Q: Do third neighbours spoil the ghost-force result for a blended chain?

I have a chain with first- and second-neighbour bonds φ, uniformly stretched to spacing F. Atoms up to number 0 carry atomistic site energies, and atoms from number 1 on carry Cauchy-Born ones. Atoms −1, 0, 1, 2 then feel ghost forces (−1, +1, +1, −1) φ'(2F)/2, which cause a localised strain error of order φ'(2F)/W''(F), whatever the chain length. I use a blend K atoms wide instead of the sharp switch. What changes if the bonds reach one neighbour further?

A: The decay with K survives, but third neighbours enter with four times the weight of second neighbours.

**Where the range enters**

Let r_j be the spacing between atoms j−1 and j, with lengths in units of the reference spacing. Atom ℓ has weight β_ℓ on its Cauchy-Born energy and 1−β_ℓ on its atomistic energy. Each site energy takes half of every bond it shares.

Differentiate the n-th-neighbour energy with respect to r_j at uniform stretch. Atomistic energies of atoms j−n to j+n−1 give φ'(nF)/2 each. Cauchy-Born energies of atoms j−1 and j give nφ'(nF)/2 each. The weighted sum exceeds the correct nφ'(nF) by

g_j = ½φ'(nF) [ n(β_{j−1} + β_j) − (β_{j−n} + … + β_{j+n−1}) ].

The force on atom ℓ is g_{ℓ+1} − g_ℓ. With n = 2 and a sharp switch this gives your four forces. Stopping at n = 2 is the assumption.

**The first correction**

For n = 3 the sharp switch adds forces (−1, −1, +2, +2, −1, −1) φ'(3F)/2 on atoms −2 to 3.

For the blend, take β = 3s² − 2s³ with s = ℓ/K between atoms 0 and K, and constant β outside. Expand about the midpoint x = j − ½. Odd terms cancel in pairs, and a cubic has no fourth derivative. As long as all the atoms in the sum lie between 0 and K,

g_j = −[φ'(2F) + 4φ'(3F)] β''(x), β''(x) = 6(1 − 2x/K)/K².

Now hold the load at W'(F), where W(r) = φ(r) + φ(2r) + φ(3r) and W''(F) > 0. Away from the ends of the blend, to leading order in 1/K, the change in spacing is

e_j = −g_j/W''(F) = [φ'(2F) + 4φ'(3F)] β''(x)/W''(F).

At fixed x/K, doubling K quarters the error. The third-neighbour share of the ghost stress does not depend on K.

**How large is it?**

Take an assumed Morse bond φ(r) = e^(−2a(r−1)) − 2e^(−a(r−1)), in units of its well depth, with assumed a = 3, F = 1 and K = 20. The third neighbours add 4φ'(3F)/φ'(2F) = 21 percent to the ghost stress. They also lower W''(F), so the strain error at spacing j = 5 rises from 1.59 × 10⁻⁴ to 1.97 × 10⁻⁴, or by 24 percent.

How strongly do these percentages depend on the assumed a? The plot shows the increase in ghost stress and in strain error, relative to second neighbours alone, against a at F = 1; in the leading-order formula neither depends on K. Both fall steeply as a grows and the bond becomes shorter-ranged, while for small a the lower W''(F) lifts the strain error well above the ghost stress.

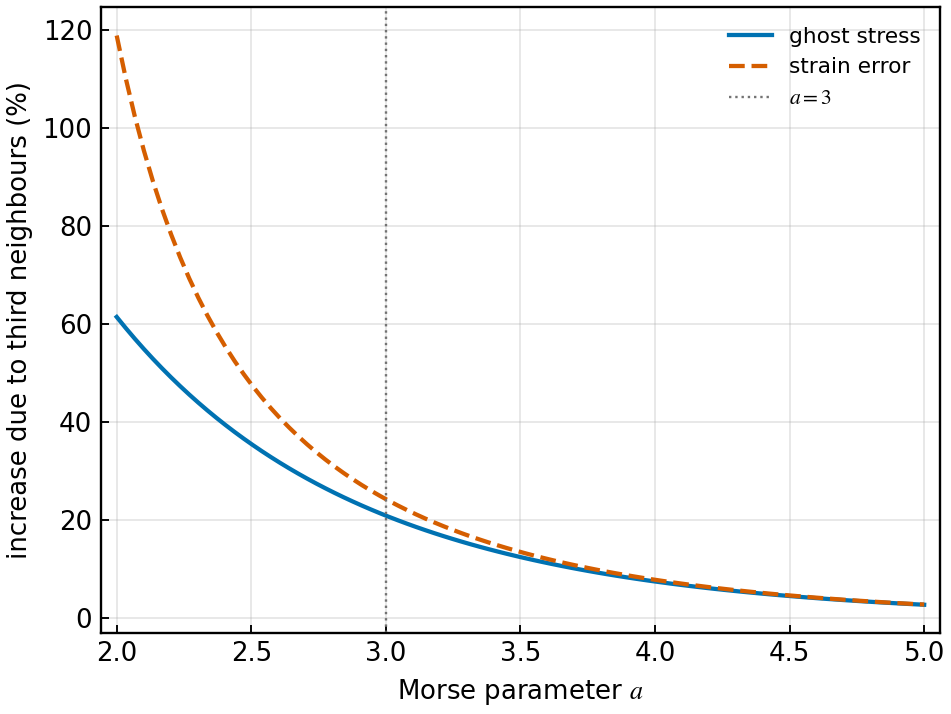

**What about quasi-nonlocal coupling?**

It replaces a second-neighbour bond φ(r_j + r_{j+1}) by ½[φ(2r_j) + φ(2r_{j+1})]. At uniform stretch both have derivative φ'(2F) with respect to either spacing, so the second-neighbour ghost forces vanish. If you leave the third neighbours site-blended, their term 4φ'(3F)β'' is what remains.